# Implant profile when the surface sputters away during the implant

**Question.** I implant W$^+$ at 60 keV into Cu, up to a fluence of 3 × 10¹⁶ cm$^{-2}$. For a fixed surface I would use a Gaussian with projected range $R_p$ and straggle $s$. Here each ion also sputters $Y$ target atoms, so the surface recedes while the dose builds up. What is the concentration $n(x)$ at the end, with $x$ measured from the surface as it then stands? And does the eroded thickness enter with a plus or a minus sign?

---

**Answer.** The eroded thickness enters with a plus sign. With $N$ the atomic density of the target and $F$ the fluence,

$$
n(x)=\frac{N}{2Y}\left[\operatorname{erf}\frac{x-R_p+FY/N}{\sqrt2\,s}-\operatorname{erf}\frac{x-R_p}{\sqrt2\,s}\right],\qquad x\ge 0 .
$$

The derivation follows each thin slice of the fluence to its place in the solid and adds the slices up.

## Premises and conventions

1. The beam is uniform over a flat surface, so depth is the one coordinate that matters. Depth is positive into the solid.
2. $Y$ is the mean number of *target* atoms removed per incident ion. It stays constant during the implant.
3. The target atoms have the constant density $N$ up to the surface. Implanted atoms add no volume. Those that lie in a removed layer leave with that layer.
4. An ion stops at a depth $u$ below the surface *at the moment of its arrival*. The probability density of $u$ is the same throughout the implant:
$$
g(u)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(u-R_p)^2}{2s^2}\right].
$$
It is normalised over the whole line. The part at $u<0$ stands for ions that do not stay in the target.
5. A stopped ion keeps its place among the target atoms until the surface reaches it. Diffusion and ion-beam mixing are thus left out.
6. The target holds no implanted atoms at the start.

The concentration $n$ counts implanted atoms per volume.

## Step 1: the motion of the surface

Let $z$ be the depth measured from the *original* surface. This coordinate is fixed to the target atoms. Let $f$ be the fluence delivered up to some moment, with $0\le f\le F$.

A further fluence $df$ removes $Y\,df$ target atoms per unit area. A layer of thickness $dz$ holds $N\,dz$ of them per unit area. Equating the two gives $dz=(Y/N)\,df$. Since $Y$ and $N$ are constant, the surface stands at

$$
z_s(f)=\frac{Y}{N}f .
$$

The total eroded thickness is

$$
\Delta\equiv z_s(F)=\frac{FY}{N}.
$$

## Step 2: what one slice of fluence contributes

Ions that arrive between $f$ and $f+df$ see the surface at $z_s(f)$. A point at the fixed depth $z$ lies at the depth $u=z-z_s(f)$ below that surface. By premise 4 the slice adds

$$
dn=g\!\left(z-\frac{Y}{N}f\right)df
$$

to the concentration at $z$. By premise 5 this contribution stays at $z$.

Points that survive the implant satisfy $z\ge z_s(F)$. Because $z_s$ grows with $f$, such a point was inside the solid during every earlier slice. It has therefore collected all contributions from $f=0$ to $f=F$:

$$
n=\int_0^F g\!\left(z-\frac{Y}{N}f\right)df .
$$

## Step 3: going over to the current surface

The depth below the final surface is $x=z-\Delta$, so $z=x+\Delta$. This is where the plus sign comes from: a point now at depth $x$ began at the larger depth $x+\Delta$. Insertion gives

$$
n(x)=\int_0^F g\!\left(x+\frac{Y}{N}(F-f)\right)df .
$$

Substitute $u=x+(Y/N)(F-f)$. Then $df=-(N/Y)\,du$. The limit $f=0$ becomes $u=x+\Delta$, and $f=F$ becomes $u=x$. The minus sign reverses the limits, and

$$
n(x)=\frac{N}{Y}\int_x^{x+\Delta}g(u)\,du .
$$

This form uses no property of the Gaussian. It holds for any fixed, integrable stopping distribution under the other premises. In words, a point sweeps through the distribution from depth $x+\Delta$ to depth $x$, and at depth $u$ its concentration grows at the rate $(N/Y)\,g(u)$ per unit of length swept.

## Step 4: the Gaussian integral

With $t=(u-R_p)/(\sqrt2\,s)$ and $du=\sqrt2\,s\,dt$,

$$
\int_x^{x+\Delta}g(u)\,du=\frac1{\sqrt\pi}\int_{(x-R_p)/(\sqrt2 s)}^{(x+\Delta-R_p)/(\sqrt2 s)}e^{-t^2}dt .
$$

The definition $\operatorname{erf}(b)=(2/\sqrt\pi)\int_0^b e^{-t^2}dt$ turns the right-hand side into half the difference of two error functions. Multiplication by $N/Y$ gives the formula at the top.

The sign can also be read from the result. The error function increases with its argument, so $+\Delta$ makes the bracket positive. With $-\Delta$ the bracket would be negative at every depth, which a concentration cannot be.

## Step 5: a second route through a balance equation

Work in the frame of the moving surface and write $n(x,F)$. During a further fluence $dF$ the surface advances by $(Y/N)\,dF$. The material found at depth $x$ afterwards was at depth $x+(Y/N)\,dF$ before, and it gains $g(x)\,dF$ to first order:

$$
n(x,F+dF)=n\!\left(x+\frac{Y}{N}dF,\;F\right)+g(x)\,dF .
$$

Expansion to first order in $dF$ gives

$$
\frac{\partial n}{\partial F}=\frac{Y}{N}\frac{\partial n}{\partial x}+g(x),\qquad n(x,0)=0 .
$$

Now differentiate the integral form of Step 3. The upper limit depends on $F$ through $\Delta=FY/N$, so

$$
\frac{\partial n}{\partial F}=g(x+\Delta),\qquad
\frac{\partial n}{\partial x}=\frac{N}{Y}\left[g(x+\Delta)-g(x)\right].
$$

Putting both into the balance equation gives $g(x+\Delta)=g(x+\Delta)-g(x)+g(x)$, which is an identity. At $F=0$ the two limits of the integral coincide and $n=0$.

The solution is unique. The difference $d$ of two solutions obeys $\partial d/\partial F=(Y/N)\,\partial d/\partial x$, so $d$ depends on the combination $x+FY/N$ alone. It vanishes at $F=0$ for all $x\ge0$, hence it vanishes at all later fluences.

## Step 6: the two limits

**Little erosion.** By the mean value theorem there is a number $\theta$ between 0 and 1 with

$$
n(x)=\frac{N}{Y}\,\Delta\,g(x+\theta\Delta)=F\,g(x+\theta\Delta).
$$

For fixed $F$ and $x$, letting $Y\to0$ makes $\Delta\to0$. The profile then becomes $F\,g(x)$, the Gaussian of a fixed surface.

**Much erosion.** Define the probability that an ion stops deeper than $a$:

$$
S(a)=\int_a^\infty g(u)\,du=\frac12\operatorname{erfc}\frac{a-R_p}{\sqrt2\,s}.
$$

The profile is then

$$
n(x)=\frac{N}{Y}\left[S(x)-S(x+\Delta)\right].
$$

As $F\to\infty$ the second term goes to zero, and the profile becomes stationary in the frame of the surface:

$$
n_\infty(x)=\frac{N}{Y}S(x)=\frac{N}{2Y}\operatorname{erfc}\frac{x-R_p}{\sqrt2\,s}.
$$

Since $\partial n/\partial F=g(x+\Delta)>0$, the concentration at a given $x$ rises towards this limit and stays below it. Since $S<1$, it also stays below $N/Y$. More fluence cannot lift the concentration past that ceiling under these premises.

At the surface the limit is

$$
n_\infty(0)=\eta\,\frac{N}{Y},\qquad \eta\equiv S(0)=\frac12\operatorname{erfc}\frac{-R_p}{\sqrt2\,s},
$$

where $\eta$ is the fraction of ions that stop inside the target. The same value follows from counting. The layer removed per ion carries away $n(0)\,Y/N$ implanted atoms, and in the stationary state this must equal the gain $\eta$.

## Step 7: where the maximum lies

The slope found in Step 5 is positive when $g(x+\Delta)>g(x)$. The Gaussian falls with distance from $R_p$, so this condition reads

$$
|x+\Delta-R_p|<|x-R_p| .
$$

Squaring both sides and cancelling $(x-R_p)^2$ leaves $2\Delta(x-R_p)+\Delta^2<0$, or

$$
x<R_p-\frac{\Delta}{2}.
$$

The concentration therefore rises up to $x_m=R_p-\Delta/2$ and falls beyond it. If $\Delta<2R_p$, the maximum lies inside the solid. There the arguments of the two error functions are opposite, and

$$
n(x_m)=\frac{N}{Y}\operatorname{erf}\frac{\Delta}{2\sqrt2\,s}.
$$

If $\Delta\ge2R_p$, the profile falls throughout the solid and its largest value is at the surface. The change happens at the fluence

$$
F_s=\frac{2NR_p}{Y}.
$$

## Step 8: how much of the dose remains

The retained dose per unit area is

$$
Q=\int_0^\infty n(x)\,dx=\frac{N}{Y}\int_0^\infty\left[S(x)-S(x+\Delta)\right]dx .
$$

Define $K(a)=\int_a^\infty S(b)\,db$. A shift of the variable in the second term gives

$$
Q=\frac{N}{Y}\left[K(0)-K(\Delta)\right].
$$

To find $K$, integrate by parts with $b-R_p$ as the antiderivative of 1 and with $S'=-g$:

$$
K(a)=\Big[(b-R_p)S(b)\Big]_a^\infty+\int_a^\infty(b-R_p)\,g(b)\,db .
$$

The boundary term at infinity vanishes because $S$ decays faster than $1/b$. For the Gaussian, $(b-R_p)\,g(b)=-s^2g'(b)$, so the remaining integral is $s^2g(a)$. Thus

$$
K(a)=s^2g(a)-(a-R_p)\,S(a).
$$

As $F\to\infty$, $K(\Delta)\to0$ and the retained dose saturates at

$$
Q_\infty=\frac{N}{Y}\left[s^2g(0)+\eta R_p\right].
$$

The dose that does not remain has two parts. A fraction $1-\eta$ of the ions never stops in the target. The rest was implanted and later removed with the receding surface. The removed dose is

$$
\frac{Y}{N}\int_0^F n(0,f)\,df=\int_0^F\left[\eta-S\!\left(\frac{Y}{N}f\right)\right]df=\eta F-Q .
$$

The last step uses $\int_0^F S(Yf/N)\,df=(N/Y)\int_0^\Delta S(a)\,da=Q$. Retained, removed and unstopped ions therefore add up to $F$.

## Numerical illustration: W$^+$ into a model Cu target

The ion energy of 60 keV enters the formula through $R_p$, $s$ and $Y$. I take a model target in place of the real Cu, with these assumed parameters:

- atomic density $N=$ 8.5 × 10²² cm$^{-3}$
- yield $Y=$ 15 target atoms per ion
- projected range $R_p=$ 10 nm
- straggle $s=$ 4 nm

The results below belong to this model. The fluence is the given 3 × 10¹⁶ cm$^{-2}$.

**Erosion.** The surface recedes by $\Delta=FY/N=$ 52.9 nm. This exceeds $2R_p$, so the largest concentration is at the surface. The maximum got there at $F_s=$ 1.13 × 10¹⁶ cm$^{-2}$, before the end of the implant.

**Profile.** The third column gives the ratio to the density of target atoms. The last column gives $F\,g(x)$, the result for the same fluence without erosion.

| $x$ (nm) | $n(x)$ (cm$^{-3}$) | $n(x)/N$ | $F\,g(x)$ (cm$^{-3}$) |
|---:|---:|---:|---:|
| 0 | 5.63 × 10²¹ | 0.0663 | 1.31 × 10²¹ |
| 5 | 5.07 × 10²¹ | 0.0596 | 1.37 × 10²² |
| 10 | 2.83 × 10²¹ | 0.0333 | 2.99 × 10²² |
| 15 | 5.99 × 10²⁰ | 0.00704 | 1.37 × 10²² |
| 20 | 3.52 × 10¹⁹ | 4.14 × 10⁻⁴ | 1.31 × 10²¹ |

The ceiling $N/Y$ is 5.67 × 10²¹ cm$^{-3}$. The surface value lies below it by the factor $\eta=$ 0.9938, apart from the distance to the stationary state. That distance, relative to $n_\infty(0)$, is $S(\Delta)/\eta=$ 3.5 × 10⁻²⁷.

Without erosion the peak would be $F/(\sqrt{2\pi}\,s)=$ 2.99 × 10²² cm$^{-3}$. This is 5.31 times the largest concentration in the eroded target.

The concentration $n(x)$ is plotted against the depth below the current surface at four fluences, the largest being the final one, with $N=$ 8.5 × 10²² cm$^{-3}$, $Y=$ 15, $R_p=$ 10 nm and $s=$ 4 nm held fixed. As the fluence grows, the maximum rises and moves towards the surface, which it has reached in the final profile. All the curves stay below the ceiling $N/Y$.

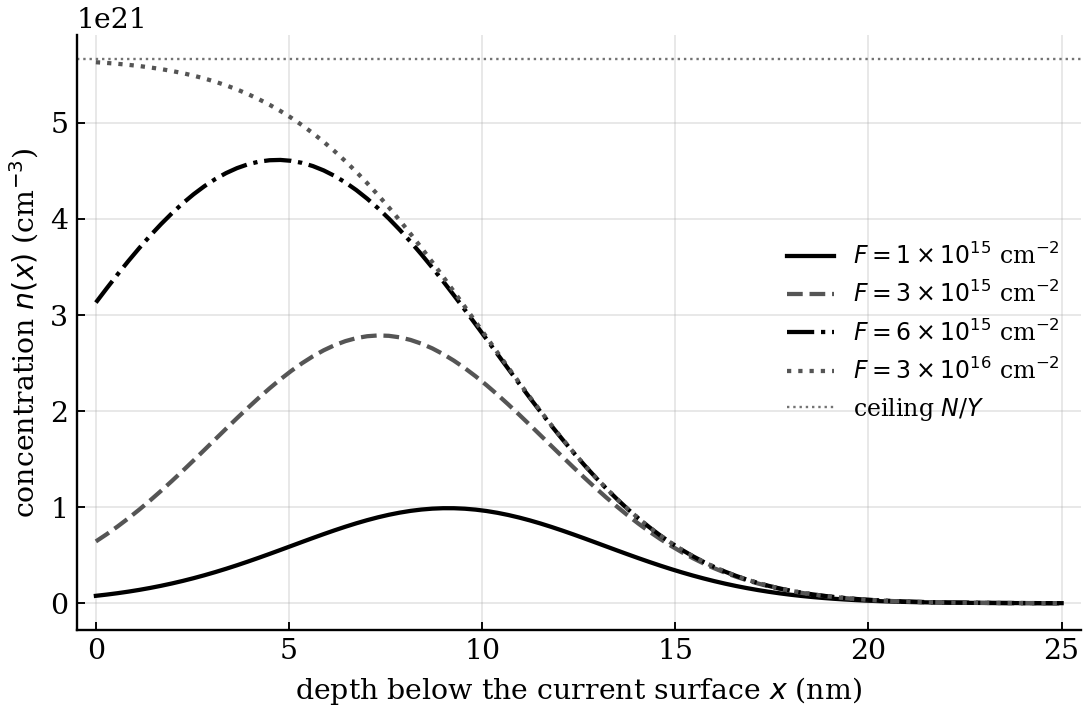

**Dose budget.** The retained dose is $Q=$ 5.67 × 10¹⁵ cm$^{-2}$. As fractions of the incident fluence:

| Fate of the ions | Fraction |
|---|---:|
| retained, $Q/F$ | 0.189 |
| implanted, then removed with the surface, $\eta-Q/F$ | 0.805 |
| never stopped in the target, $1-\eta$ | 0.00621 |

In this model most of the incident tungsten has left again with the sputtered layers by the end of the implant.